\section{Diffusive memory of a manifold dead leg}

A dead leg is a side tube of a gas manifold that is closed at its far end and opens at its mouth into a flowing stream. When the stream is switched from one precursor to another, the gas held in the leg leaves by diffusion and contaminates the stream. This section derives the flux out of the mouth, its early and late forms, and the purge time that follows from them.

\subsection{Premises and conventions}

The leg has length $l$ and uniform cross-section $A$. The coordinate $x$ runs from the mouth, $x=0$, to the closed end, $x=l$. The number density of the precursor is $c(x,t)$, and $J(t)$ is the number of precursor molecules that leave through the mouth per unit area and time, counted positive outward. The premises are:
\begin{enumerate}
\item The leg holds a binary ideal-gas mixture of precursor and carrier at uniform temperature $T$ and pressure $p$.
\item The binary diffusion coefficient $D$ is constant, and $c$ is uniform over each cross-section.
\item There is no convection driven by buoyancy or by the passing stream, and no adsorption or reaction in the leg.
\item At $t=0$ the density is $c_0$ throughout the leg. For $t>0$ the stream keeps the mouth clean, so that $c(0,t)=0$.
\end{enumerate}

\subsection{The diffusion problem}

Let $\Phi$ be the precursor flux in the direction of increasing $x$ and $\Phi_{\mathrm T}$ the total flux of both species. The total density is $c_{\mathrm T}=p/(k_{\mathrm B}T)$, which is uniform and constant. For a binary mixture of constant total density, Fick's law reads
\begin{equation}
\Phi=-D\frac{\partial c}{\partial x}+\frac{c}{c_{\mathrm T}}\,\Phi_{\mathrm T}.
\label{eq:fick}
\end{equation}
Conservation of all molecules gives
\begin{equation}
\frac{\partial \Phi_{\mathrm T}}{\partial x}=-\frac{\partial c_{\mathrm T}}{\partial t}=0 .
\end{equation}
Thus $\Phi_{\mathrm T}$ does not depend on $x$. It vanishes at the closed end, and therefore everywhere: each precursor molecule that moves outward is replaced by a carrier molecule that moves inward. The second term of \eqref{eq:fick} drops out without any requirement that the precursor be dilute. Conservation of the precursor, $\partial c/\partial t=-\partial\Phi/\partial x$, then yields
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial x^2},\qquad 0<x<l,\quad t>0,
\label{eq:diff}
\end{equation}
with the conditions
\begin{equation}
c(0,t)=0,\qquad \left.\frac{\partial c}{\partial x}\right|_{x=l}=0,\qquad c(x,0)=c_0 .
\label{eq:bc}
\end{equation}
The outward flux is the negative of $\Phi$ at the mouth:
\begin{equation}
J(t)=D\left.\frac{\partial c}{\partial x}\right|_{x=0}.
\label{eq:Jdef}
\end{equation}

The initial value $c_0$ and the mouth value $0$ disagree at the corner $x=0$, $t=0$. The initial condition is therefore understood in the mean-square sense, $\int_0^l (c-c_0)^2\,dx\to0$ as $t\to0$. This fixes the solution uniquely. The difference $w$ of two solutions that are smooth for $t>0$ obeys
\begin{equation}
\frac{d}{dt}\int_0^l w^2\,dx
=2D\left[w\frac{\partial w}{\partial x}\right]_0^l-2D\int_0^l\left(\frac{\partial w}{\partial x}\right)^2dx\le 0,
\end{equation}
because the bracket vanishes at both ends. The integral of $w^2$ is nonnegative, does not increase, and tends to zero as $t\to0$. Hence $w=0$.

\subsection{Solution by quarter-wave modes}

A product $X(x)\Theta(t)$ satisfies \eqref{eq:diff} if
\begin{equation}
\frac{1}{D\,\Theta}\frac{d\Theta}{dt}=\frac{1}{X}\frac{d^2X}{dx^2}=-k^2 ,
\end{equation}
where the separation constant is a number, since one side depends on $t$ alone and the other on $x$ alone. It is not positive: multiplying $X''=-k^2X$ by $X$ and integrating by parts with the boundary conditions gives $k^2\int X^2dx=\int (X')^2dx\ge0$. The value $k=0$ would make $X$ constant, and the mouth condition would make that constant zero. For $k>0$ the mouth condition selects $X=\sin kx$, and the closed end requires $\cos kl=0$. Therefore
\begin{equation}
k_n=\frac{(2n+1)\pi}{2l},\qquad n=0,1,2,\dots
\end{equation}

These functions are the eigenfunctions of a regular Sturm--Liouville problem. They are complete on $(0,l)$ and orthogonal, with
\begin{equation}
\int_0^l \sin k_mx\,\sin k_nx\,dx=\frac{l}{2}\,\delta_{mn}.
\end{equation}
The coefficients of the constant $c_0$ in this basis are
\begin{equation}
B_n=\frac{2c_0}{l}\int_0^l\sin k_nx\,dx=\frac{2c_0}{l}\,\frac{1-\cos k_nl}{k_n}=\frac{4c_0}{(2n+1)\pi}.
\end{equation}
With the time constant of the lowest mode,
\begin{equation}
t_1=\frac{1}{Dk_0^2}=\frac{4l^2}{\pi^2D},
\label{eq:t1}
\end{equation}
the solution is
\begin{equation}
c(x,t)=\frac{4c_0}{\pi}\sum_{n=0}^{\infty}\frac{1}{2n+1}\,
\sin\!\left[\frac{(2n+1)\pi x}{2l}\right]e^{-(2n+1)^2t/t_1}.
\label{eq:profile}
\end{equation}

For $t\ge t_0>0$ the terms of \eqref{eq:profile}, and those of each of its derivatives, are bounded by a power of $2n+1$ times $e^{-(2n+1)^2t_0/t_1}$. These bounds are summable, so the series may be differentiated term by term. It satisfies \eqref{eq:diff} and the boundary conditions. As $t\to0$, Parseval's relation gives
\begin{equation}
\int_0^l(c-c_0)^2dx=\frac{l}{2}\sum_{n=0}^{\infty}B_n^2\left[1-e^{-(2n+1)^2t/t_1}\right]^2\to0,
\end{equation}
since each term tends to zero and is bounded by the summable $B_n^2$. The series is thus the unique solution.

\subsection{The emitted flux}

Differentiation at the mouth brings down the factor $k_n$, which cancels the $2n+1$ in the denominator of $B_n$:
\begin{equation}
D B_n k_n=D\,\frac{4c_0}{(2n+1)\pi}\,\frac{(2n+1)\pi}{2l}=\frac{2Dc_0}{l}.
\end{equation}
All modes enter the flux with equal weight, and \eqref{eq:Jdef} becomes
\begin{equation}
\boxed{\,J(t)=\frac{2Dc_0}{l}\sum_{n=0}^{\infty}
\exp\!\left[-\frac{(2n+1)^2\pi^2Dt}{4l^2}\right]\,}
\label{eq:J}
\end{equation}
for $t>0$. Each term decreases with time, so $J$ does as well.

The flux must account for the gas lost by the leg. The content per unit area follows from \eqref{eq:profile} and $\int_0^l\sin k_nx\,dx=1/k_n$:
\begin{equation}
N(t)=\int_0^l c\,dx=\frac{8c_0l}{\pi^2}\sum_{n=0}^{\infty}\frac{e^{-(2n+1)^2t/t_1}}{(2n+1)^2}.
\label{eq:N}
\end{equation}
Its time derivative is $-J$, term by term, because $8c_0l/(\pi^2t_1)=2Dc_0/l$. At $t=0$ the sum is $\pi^2/8$, so $N(0)=c_0l$. The flux integrated over all time therefore equals the initial content.

\subsection{Early form}

Many modes contribute to \eqref{eq:J} at small $t$. Poisson's summation formula turns the sum into one that converges rapidly there. Write $\tau=Dt/l^2$. The integers $n$ and $-n-1$ give the same value of $(2n+1)^2$, so the sum over $n\ge0$ is half the sum over all integers:
\begin{equation}
J=\frac{Dc_0}{l}\sum_{n=-\infty}^{\infty}f(n),\qquad
f(y)=e^{-\pi^2\tau\,(y+1/2)^2}.
\end{equation}
For a Gaussian, Poisson's formula $\sum_n f(n)=\sum_m\hat f(m)$ holds, with
\begin{equation}
\hat f(m)=\int_{-\infty}^{\infty}f(y)\,e^{-2\pi i m y}\,dy
=\frac{(-1)^m}{\sqrt{\pi\tau}}\,e^{-m^2/\tau}.
\end{equation}
The factor $(-1)^m=e^{i\pi m}$ comes from the shift of the Gaussian by one half, and the rest is the Gaussian integral. Joining the terms $m$ and $-m$ gives
\begin{equation}
J(t)=c_0\sqrt{\frac{D}{\pi t}}\left[1+2\sum_{m=1}^{\infty}(-1)^m e^{-m^2l^2/(Dt)}\right].
\label{eq:images}
\end{equation}
The sum in the bracket alternates, and its terms decrease in size with $m$. The bracket therefore lies between its first two partial sums:
\begin{equation}
1-2e^{-l^2/(Dt)}<\frac{J(t)}{J_{\mathrm s}(t)}<1,\qquad
J_{\mathrm s}(t)=c_0\sqrt{\frac{D}{\pi t}}.
\label{eq:short}
\end{equation}
The early form $J_{\mathrm s}$ does not contain $l$. The relative deviation of $J$ from it is less than $2e^{-l^2/(Dt)}$, which vanishes as $t\to0$.

\subsection{Late form and crossover}

At large $t$ the lowest mode remains,
\begin{equation}
J_1(t)=\frac{2Dc_0}{l}\,e^{-t/t_1}.
\label{eq:tail}
\end{equation}
The other terms of \eqref{eq:J} are positive, so $J>J_1$. Since $(2n+1)^2-1=4n(n+1)\ge8n$, a geometric series bounds the sum from above:
\begin{equation}
1<\frac{J(t)}{J_1(t)}\le\sum_{n=0}^{\infty}e^{-8nt/t_1}=\frac{1}{1-e^{-8t/t_1}} .
\label{eq:tailbound}
\end{equation}

Together, \eqref{eq:short} and \eqref{eq:tailbound} give $J_1<J<J_{\mathrm s}$ at every $t>0$. The early and late curves thus never intersect, and the crossover is defined by their closest approach in ratio. With $\theta=t/t_1$ and $Dt/l^2=4\theta/\pi^2$,
\begin{equation}
\frac{J_1}{J_{\mathrm s}}=\frac{4}{\sqrt{\pi}}\sqrt{\theta}\,e^{-\theta}.
\end{equation}
The logarithmic derivative, $1/(2\theta)-1$, vanishes at $\theta=1/2$ and changes there from positive to negative. The ratio has its maximum, $\sqrt{8/(\pi e)}=$ 0.968, at the crossover time
\begin{equation}
t_\times=\frac{t_1}{2}=\frac{2l^2}{\pi^2D}.
\end{equation}

The two forms now cover all times. For $t\le t_\times$, the exponent in \eqref{eq:short} satisfies $l^2/(Dt)\ge\pi^2/2$, and $J$ lies below $J_{\mathrm s}$ by less than 1.44 percent. For $t\ge t_\times$, \eqref{eq:tailbound} shows that $J$ lies above $J_1$ by at most 1.87 percent.

The full flux follows the early form up to the crossover and the late form beyond it, where the power law gives way to exponential decay. Plotted are $J$, $J_{\mathrm s}$ and $J_1$ in units of $2Dc_0/l$ against $t/t_1$, both on logarithmic axes. In these units the curves are the same for every $l$, $D$ and $c_0$.

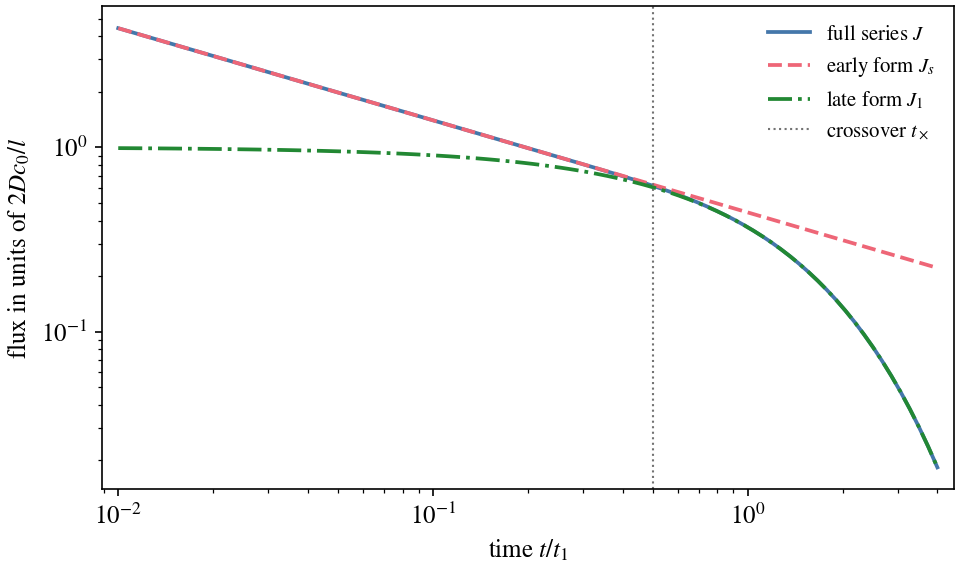

\subsection{Purge time}

Let the stream that sweeps the mouth later join a second precursor supplied at $F$ molecules per unit time. The transit time to the junction is taken as zero. The ratio of the old precursor to the new one is then
\begin{equation}
r(t)=\frac{A\,J(t)}{F}.
\end{equation}
If the ratio must fall to $r_*$, the late form gives the purge time
\begin{equation}
t_{\mathrm p}=t_1\ln\frac{r_1}{r_*},\qquad r_1=\frac{2Dc_0A}{lF},\qquad r_*<r_1 .
\label{eq:purge}
\end{equation}

Let $t_*$ be the time at which the full series reaches $r_*$. Because $J>J_1$, one has $t_*>t_{\mathrm p}$. Inserting the upper bound of \eqref{eq:tailbound} at $t_*$ and taking the logarithm gives
\begin{equation}
0<t_*-t_{\mathrm p}\le-t_1\ln\!\left(1-e^{-8t_*/t_1}\right)
\le\frac{t_1}{e^{8t_{\mathrm p}/t_1}-1}.
\label{eq:purgeerror}
\end{equation}
The last step uses $-\ln(1-u)\le u/(1-u)$ for $0\le u<1$ and $t_*>t_{\mathrm p}$.

Halving the leg at fixed $A$ divides $t_1$ by four and doubles $r_1$. The purge time becomes
\begin{equation}
t_{\mathrm p}'=\frac{t_1}{4}\left(\ln\frac{r_1}{r_*}+\ln2\right).
\label{eq:half}
\end{equation}

\subsection{Illustration: arsine before InP growth}

A leg of length 5 cm and inner diameter 4 mm contains arsine in hydrogen at an arsine mole fraction of 0.1, at 300 K and 10⁵ Pa. At $t=0$ the arsine supply is shut off, and pure hydrogen sweeps the mouth. Downstream of the leg the hydrogen joins a phosphine supply of 10²⁰ molecules per second for InP growth. The required arsine-to-phosphine ratio is 10⁻⁶. The diffusion coefficient of arsine in hydrogen at this temperature and pressure is an assumed parameter, $D=$ 0.5 cm$^2$/s, so the times below are those of the model.

The ideal-gas law gives $c_0=$ 2.41 × 10¹⁸ cm$^{-3}$. Equation \eqref{eq:t1} gives $t_1=$ 20.3 s, and the crossover falls at $t_\times=$ 10.1 s. The amplitude of the late form is $r_1=$ 6.07 × 10⁻⁴. The table compares the ratio $r$ from the full series \eqref{eq:J} with the values from $J_{\mathrm s}$ and $J_1$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t/t_1$ & $t$ (s) & $r$, full series & $r$ from $J_{\mathrm s}$ & $r$ from $J_1$\\
\hline
$1/8$ & 2.53 & 7.60 × 10⁻⁴ & 7.60 × 10⁻⁴ & 5.35 × 10⁻⁴\\
$1/2$ & 10.1 & 3.75 × 10⁻⁴ & 3.80 × 10⁻⁴ & 3.68 × 10⁻⁴\\
$2$ & 40.5 & 8.21 × 10⁻⁵ & 1.90 × 10⁻⁴ & 8.21 × 10⁻⁵\\
\hline
\end{tabular}
\end{center}

From \eqref{eq:purge} the purge time is
\begin{equation}
t_{\mathrm p}=t_1\ln\frac{r_1}{r_*},
\end{equation}
which equals 130 s, or 6.41 time constants. It lies beyond $t_\times$, and by \eqref{eq:purgeerror} the higher modes lengthen it by at most 1.1 × 10⁻²¹ s. With a leg of half the length and the same diameter, \eqref{eq:half} gives 36.0 s.